Rotational invariance and the hyperfine levels of hydrogen

Problem

Model the ground state of hydrogen by four spin states. The electron has no orbital angular momentum, so its angular momentum J is its spin ½. The proton has spin I, also ½. Angular momenta are measured in units of ħ, so [Jx, Jy] = iJz and cyclically, and likewise for I. Every component of I commutes with every component of J. The total angular momentum is F = I + J.

Without a field the Hamiltonian is

H₀ = A I·J,

with an assumed coupling A/h = 1400 MHz. In a static magnetic field B along z it becomes

H = H₀ + bJz, with b = g μB B.

Here μB is the Bohr magneton, with μB/h = 13.996 MHz/mT, and the electron g factor is assumed to be g = 2. The model contains no coupling of the proton to the field. All numerical results are those of this model.

(a) Show that rotational invariance conserves ⟨F⟩. Find the form of the matrix of any operator that commutes with F, and deduce the degeneracy of the levels.

(b) Find the levels of H₀ and their separation.

(c) At zero field the atom starts with electron spin up and proton spin down. When have the spins first been exchanged?

(d) For B = 30 mT, find which component of F is conserved and compute the four energies. If the atom starts in the ground state of H₀, what is the largest probability of finding it in the upper level of H₀, and when is it first reached?

Solution

Step 1. From invariance to conservation

A rotation by the angle θ about the unit vector n acts on both spins through U = exp(−iθ n·F). A Hamiltonian is rotationally invariant if U H₀ U⁻¹ = H₀ for all n and θ.

Predict: what does this condition become for an infinitesimal angle?

Differentiating at θ = 0 gives −i[n·F, H₀] = 0 for every n, so H₀ commutes with each component Fₖ. Conversely, an operator that commutes with each Fₖ commutes with every power of n·F, and hence with U. The Schrödinger equation then gives, in any state,

d⟨Fₖ⟩/dt = (i/ħ)⟨[H₀, Fₖ]⟩ = 0.

Our H₀ meets the condition. With ε the antisymmetric symbol and sums over l and p,

[Fₖ, I·J] = i Σ εₖₗₚ (IₚJₗ + IₗJₚ) = 0,

because the bracket is symmetric in l and p while ε is antisymmetric.

Step 2. The matrix of a scalar operator

Call S a scalar if [F, S] = 0. Choose an orthonormal basis |a f m⟩ in which F² has the eigenvalue f(f + 1) and Fz the eigenvalue m = −f, …, f. The label a distinguishes multiplets with the same f. With F± = Fx ± iFy, fix the phases by

F₊|a f m⟩ = c(f, m)|a f m+1⟩, c(f, m) = √[f(f + 1) − m(m + 1)].

Predict: which of the labels a, f and m can S change?

Take matrix elements of [Fz, S] = 0 and [F², S] = 0:

(m′ − m)⟨a′ f′ m′|S|a f m⟩ = 0,

[f′(f′ + 1) − f(f + 1)]⟨a′ f′ m′|S|a f m⟩ = 0.

The element vanishes unless m′ = m and f′ = f. Neither equation restricts a′.

Predict: which commutator connects the surviving elements at neighbouring m?

It is [F₊, S] = 0. Place F₊S = SF₊ between ⟨a′ f m+1| and |a f m⟩. Acting to the left, F₊ turns ⟨a′ f m+1| into c(f, m)⟨a′ f m|. Therefore

c(f, m)⟨a′ f m|S|a f m⟩ = c(f, m)⟨a′ f m+1|S|a f m+1⟩.

For −f ≤ m < f the factor c(f, m) is nonzero and cancels. All values of m thus share one element:

⟨a′ f′ m′|S|a f m⟩ = δ(f′, f) δ(m′, m) S(a′, a, f),

where δ is the Kronecker delta.

An invariant Hamiltonian is itself a scalar. At fixed f, its matrix in a′ and a is the same for each of the 2f + 1 values of m, so each eigenvalue of that matrix occurs 2f + 1 times. A level is (2f + 1)-fold degenerate, and if several multiplets share an energy their degeneracies add. This completes (a).

Step 3. The hyperfine levels

Let the first arrow denote the electron's spin along z and the second the proton's. The state |↑↑⟩ has m = 1 and is annihilated by F₊, so it has f = 1. Applying F₋ gives the rest of its triplet, and the remaining orthogonal state is a singlet. Each f occurs once, so we drop a and write |f, m⟩:

|1, 1⟩ = |↑↑⟩,
|1, 0⟩ = (|↑↓⟩ + |↓↑⟩)/√2,
|1, −1⟩ = |↓↓⟩,
|0, 0⟩ = (|↑↓⟩ − |↓↑⟩)/√2.

Predict: how many of the sixteen matrix elements of H₀ must be calculated?

By Step 2, two suffice, one for each f. Write

I·J = IzJz + ½(I₊J₋ + I₋J₊).

On |↑↑⟩ the ladder terms vanish and IzJz gives ¼. For opposite spins,

I·J|↑↓⟩ = −¼|↑↓⟩ + ½|↓↑⟩,

and the same holds with the arrows exchanged. The singlet therefore has the eigenvalue −¼ − ½ = −¾. The state |1, 0⟩ has −¼ + ½ = ¼, equal to the value for |1, 1⟩, as Step 2 requires. The answer to (b) is

f = 1, threefold: E/h = ¼A/h = 350 MHz,

f = 0, nondegenerate: E/h = −¾A/h = -1050 MHz.

The separation is A = h × 1400 MHz = 5.79 × 10⁻⁶ eV.

Step 4. Exchange of the spins

The initial state in (c) is |↑↓⟩ = (|1, 0⟩ + |0, 0⟩)/√2.

Predict: ⟨Fz⟩ is constant. Is ⟨Jz⟩ constant too?

The two components have energies that differ by A. Up to an overall phase,

|ψ(t)⟩ = (exp(−iAt/ħ)|1, 0⟩ + |0, 0⟩)/√2.

The states listed in Step 3 give Jz|1, 0⟩ = ½|0, 0⟩ and Jz|0, 0⟩ = ½|1, 0⟩. Hence

⟨Jz⟩ = ½ cos(At/ħ), ⟨Iz⟩ = −½ cos(At/ħ),

where the second result follows from ⟨Fz⟩ = 0. Each spin oscillates while their sum stays fixed. The state first becomes |↓↑⟩, up to a phase, when At/ħ = π:

t = πħ/A = 0.357 ns.

Step 5. Axial symmetry

Predict: with the field on, which rotations leave H unchanged?

Since F commutes with H₀ and I commutes with Jz,

[Fx, H] = −ibJy, [Fy, H] = ibJx, [Fz, H] = 0.

Jx and Jy are linearly independent, so for b ≠ 0 the component n·F commutes with H only if n lies along z. Rotations about z remain symmetries, and Fz is the one conserved component. H is still diagonal in m. The arguments that made it diagonal in f and independent of m needed Fx and Fy, and no longer apply.

The states |↑↑⟩ and |↓↓⟩ are each alone at their value of m, so they remain eigenstates:

E(m = ±1) = A/4 ± b/2.

In the basis |1, 0⟩, |0, 0⟩, the m = 0 block has diagonal elements ¼A and −¾A and off-diagonal elements b/2. With the Pauli matrices σx and σz it reads

−A/4 + ½(Aσz + bσx).

These matrices anticommute and square to 1, so (Aσz + bσx)² = W², where W = √(A² + b²). The traceless matrix Aσz + bσx thus has eigenvalues ±W, and

E(m = 0) = −A/4 ± W/2.

The data give

b/h = 2 × 13.996 MHz/mT × 30 mT = 839.8 MHz,

W/h = 1632.6 MHz.

The four energies are all different:

m = +1: E/h = 769.9 MHz,
m = 0, upper: E/h = 466.3 MHz,
m = −1: E/h = -69.9 MHz,
m = 0, lower: E/h = -1166.3 MHz.

The energies E/h of the four states are plotted against B for A/h = 1400 MHz and g = 2, with the field of 30 mT marked. At B = 0 full rotational invariance holds the three triplet states together, a distance A above the singlet, and the field lifts this degeneracy. The m = ±1 levels follow straight lines, while the two m = 0 levels repel each other, quadratically in B at first and almost linearly once b is well above A.

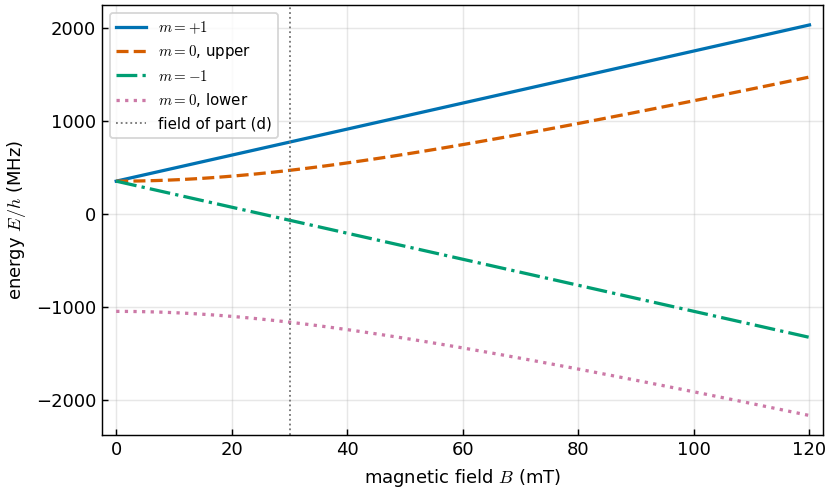

Step 6. Leaving the singlet

Predict: starting from |0, 0⟩, which triplet states can the atom reach in the field?

Conservation of Fz confines it to m = 0, so it can reach |1, 0⟩ but not |1, ±1⟩. Expand the evolution operator of the block in powers of t and use (Aσz + bσx)² = W². Up to an overall phase, the series sums to

cos(Wt/2ħ) − i sin(Wt/2ħ)(Aσz + bσx)/W.

The squared modulus of the off-diagonal element is the probability of finding f = 1:

P(t) = (b²/W²) sin²(Wt/2ħ).

Its largest value is

b²/W² = (839.8 MHz / 1632.6 MHz)² = 0.265,

first reached at t = πħ/W = 0.306 ns. Since F² is 2 in the triplet and 0 in the singlet, ⟨F²⟩ = 2P(t) oscillates between 0 and 0.529, while Fz keeps the value 0.